Directional thermal expansion of a striped layer: aluminium lines in a polymer dielectric

I want the two in-plane expansion coefficients of a thin layer made of parallel stripes: α∥ along the stripes and α⊥ across them.

1. Premises and conventions

The layer lies in the xy plane and has the same thickness everywhere. The stripes run along x and alternate along y, and the pattern repeats with period p. Stripe i has width wᵢ within a period, so its area fraction is fᵢ = wᵢ/p, with Σfᵢ = 1. Every sum runs over the stripes of one period.

I assume the following.

(a) Each stripe is homogeneous, isotropic and linearly elastic, with Young's modulus Eᵢ > 0, Poisson ratio νᵢ with −1 < νᵢ < 1, and linear expansion coefficient αᵢ. These are constant over the temperature change.

(b) The layer is thin compared with the stripe widths and is treated as a membrane in plane stress: σzz = σxz = σyz = 0. The stripes are bonded, so the in-plane displacements u and v (along x and y) are continuous at each interface. The membrane model imposes no continuity on the displacement along z.

(c) The layer is free-standing. It is stress-free at the initial temperature, and its temperature then changes uniformly by ΔT. I consider a region far from the outer edges, where stress and strain repeat with the pattern and the area averages of σxx, σyy and σxy vanish.

Tensile stress and elongation are positive. A bar ⟨ ⟩ around a quantity means its area average. The coefficients sought are α∥ = ⟨εxx⟩/ΔT and α⊥ = ⟨εyy⟩/ΔT.

In stripe i, Hooke's law with thermal strain reads

εxx = (σxx − νᵢσyy)/Eᵢ + αᵢΔT
εyy = (σyy − νᵢσxx)/Eᵢ + αᵢΔT
εxy = (1 + νᵢ)σxy/Eᵢ

2. A field that meets the conditions

I try a field without shear whose stresses and strains do not depend on x.

Equilibrium along y is ∂σxy/∂x + ∂σyy/∂y = 0. With σxy = 0 it makes σyy constant inside each stripe. The traction on an interface is continuous and the thickness is common, so this constant is the same in every stripe. Its average is zero by (c), hence

σyy = 0 everywhere.

For the displacement along the stripes I take u = e x, with one constant e for the whole layer. This u is continuous at every interface, and it gives εxx = e in every stripe. Hooke's law then yields the stress along stripe i:

σᵢ = Eᵢ(e − αᵢΔT).

It is uniform within the stripe, so equilibrium along x is satisfied.

3. Expansion along the stripes

The average of σxx must vanish:

Σ fᵢσᵢ = Σ fᵢEᵢ(e − αᵢΔT) = 0.

Solving for e and dividing by ΔT,

α∥ = Σ fᵢEᵢαᵢ / Σ fᵢEᵢ.   (1)

This is a mean of the αᵢ with positive weights fᵢEᵢ, so α∥ lies between the smallest and the largest αᵢ.

4. Expansion across the stripes

With σyy = 0 and σᵢ = Eᵢ(α∥ − αᵢ)ΔT, the transverse strain of stripe i is

εyy,i = αᵢΔT − νᵢσᵢ/Eᵢ
= αᵢΔT − νᵢ(α∥ − αᵢ)ΔT
= [(1 + νᵢ)αᵢ − νᵢα∥]ΔT.

The displacement v is continuous, so the elongation of one period is the sum of the elongations of its stripes, Σ wᵢεyy,i. Dividing by pΔT,

α⊥ = Σ fᵢ(1 + νᵢ)αᵢ − α∥ Σ fᵢνᵢ.   (2)

The same result can be written as

α⊥ = Σ fᵢαᵢ + Σ fᵢνᵢ(αᵢ − α∥).

The first sum is the area mean of the expansions. The second is the Poisson contribution: a stripe held shorter than its free length widens if νᵢ > 0, and a stretched one narrows. If all αᵢ equal one value α, then (1) gives α∥ = α and (2) gives α⊥ = α, whatever the elastic constants.

5. Why no other field competes

So far I have found one field that satisfies the equations. I still have to show that a second one cannot give different coefficients.

Suppose there are two solutions for the same ΔT, and let δ denote their difference. The thermal strains cancel, so δσ and δε obey Hooke's law without a thermal term. The displacement difference consists of a part linear in position, with constant mean strain ⟨δε⟩, and a periodic part, apart from a rigid motion.

I integrate δσ:δε, the sum of products of all in-plane components, over a periodic cell. The linear part contributes the cell area times ⟨δσ⟩:⟨δε⟩, which is zero because both solutions have zero average stress. The periodic part contributes zero by the divergence theorem: δσ is in equilibrium, interface terms cancel by continuity, and terms from opposite cell edges cancel by periodicity. Therefore the whole integral vanishes.

In stripe i, however, the integrand is

δσ:δε = Eᵢ(δεxx + δεyy)²/[2(1 − νᵢ)] + Eᵢ(δεxx − δεyy)²/[2(1 + νᵢ)] + 2Eᵢ(δεxy)²/(1 + νᵢ).

By (a) all three coefficients are positive. A zero integral then requires δε = 0 throughout. The strains are unique, and so are (1) and (2).

6. Two materials

For two stripes per period I write Ē = f₁E₁ + f₂E₂ and Δα = α₂ − α₁. From (1),

α₁ − α∥ = −f₂E₂Δα/Ē
α₂ − α∥ = f₁E₁Δα/Ē.

Subtracting α∥ from (2) and using Σfᵢ = 1,

α⊥ − α∥ = Σ fᵢ(1 + νᵢ)(αᵢ − α∥).

Inserting the two differences,

α⊥ − α∥ = f₁f₂Δα[(1 + ν₂)E₁ − (1 + ν₁)E₂]/Ē.   (3)

For f₁ and f₂ both nonzero, the layer expands more across the stripes than along them when Δα and the square bracket have the same sign.

7. Illustration: aluminium lines in a polymer dielectric

Material 1 is aluminium and material 2 is a model polymer. The lines are 20 µm wide, the polymer stripes between them are 30 µm wide, and both are 1 µm thick. The area fractions are f₁ = 0.40 and f₂ = 0.60.

For aluminium I use compiled room-temperature values by Blaschke: C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa. The expansion α₁ = 23.1 ppm/K at 293 K is a compiled value from Kaye and Laby Online (NPL). I assume that the lines are polycrystalline without texture and take Hill's mean for their isotropic moduli.

The bulk modulus is κ = (C₁₁ + 2C₁₂)/3 = 75.9 GPa. The cubic crystal has the shear modulus G′ = (C₁₁ − C₁₂)/2 for two of the five independent volume-conserving strains and C₄₄ for the other three. The Voigt and Reuss averages are thus

G_V = (2G′ + 3C₄₄)/5
G_R = 5/(2/G′ + 3/C₄₄),

and Hill's mean is G = (G_V + G_R)/2 = 26.1 GPa. The isotropic relations give

E₁ = 9κG/(3κ + G) = 70.4 GPa
ν₁ = (3κ − 2G)/[2(3κ + G)] = 0.345.

For the polymer I assume E₂ = 3 GPa, ν₂ = 0.35 and α₂ = 50 ppm/K. The results below are therefore those of the model layer.

Equation (1) gives

α∥ = 24.7 ppm/K,

and equation (2) gives

α⊥ = 44.3 ppm/K.

Their difference is 19.6 ppm/K, in agreement with (3). The area mean f₁α₁ + f₂α₂ is 39.2 ppm/K. It lies between the two coefficients.

A little aluminium raises α⊥ above the polymer's own 50 ppm/K, while α∥ drops steeply. The curves show both coefficients and the area mean against f₁, with the elastic constants and expansions of the two materials held at the values above. The polymer is held shorter than its free length along the lines and therefore widens across them.

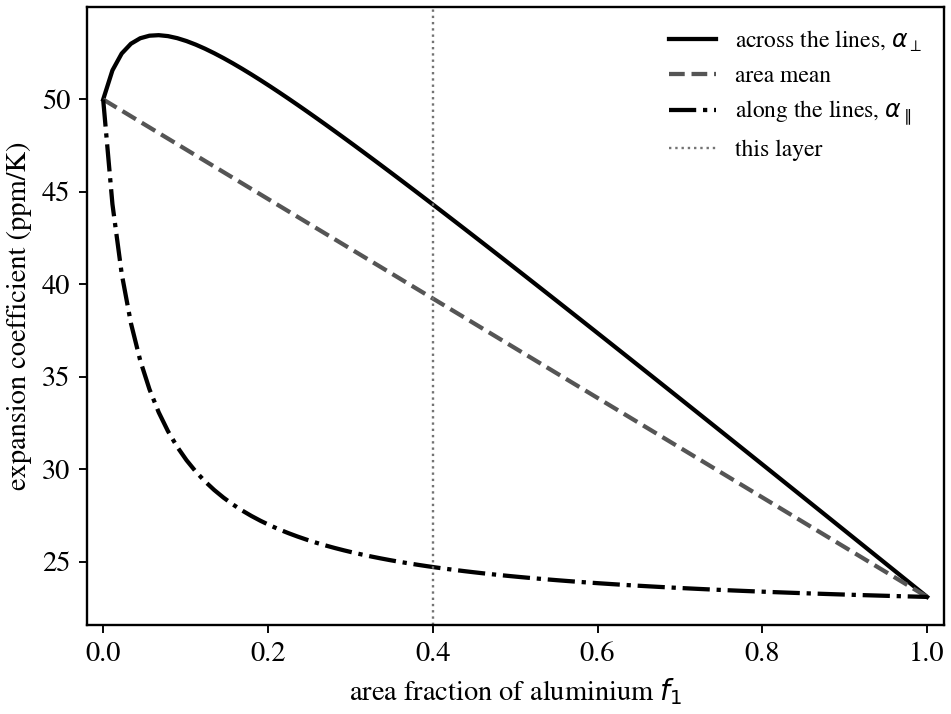

For heating by ΔT = 50 K, the stresses along the stripes are

σ₁ = E₁(α∥ − α₁)ΔT = 5.69 MPa in the aluminium
σ₂ = E₂(α∥ − α₂)ΔT = −3.79 MPa in the polymer.

The aluminium is in tension and the polymer in compression, and f₁σ₁ + f₂σ₂ = 0. A square region with sides of 10 mm, inside the layer and away from its edges, lengthens by 12.4 µm along the lines and by 22.2 µm across them.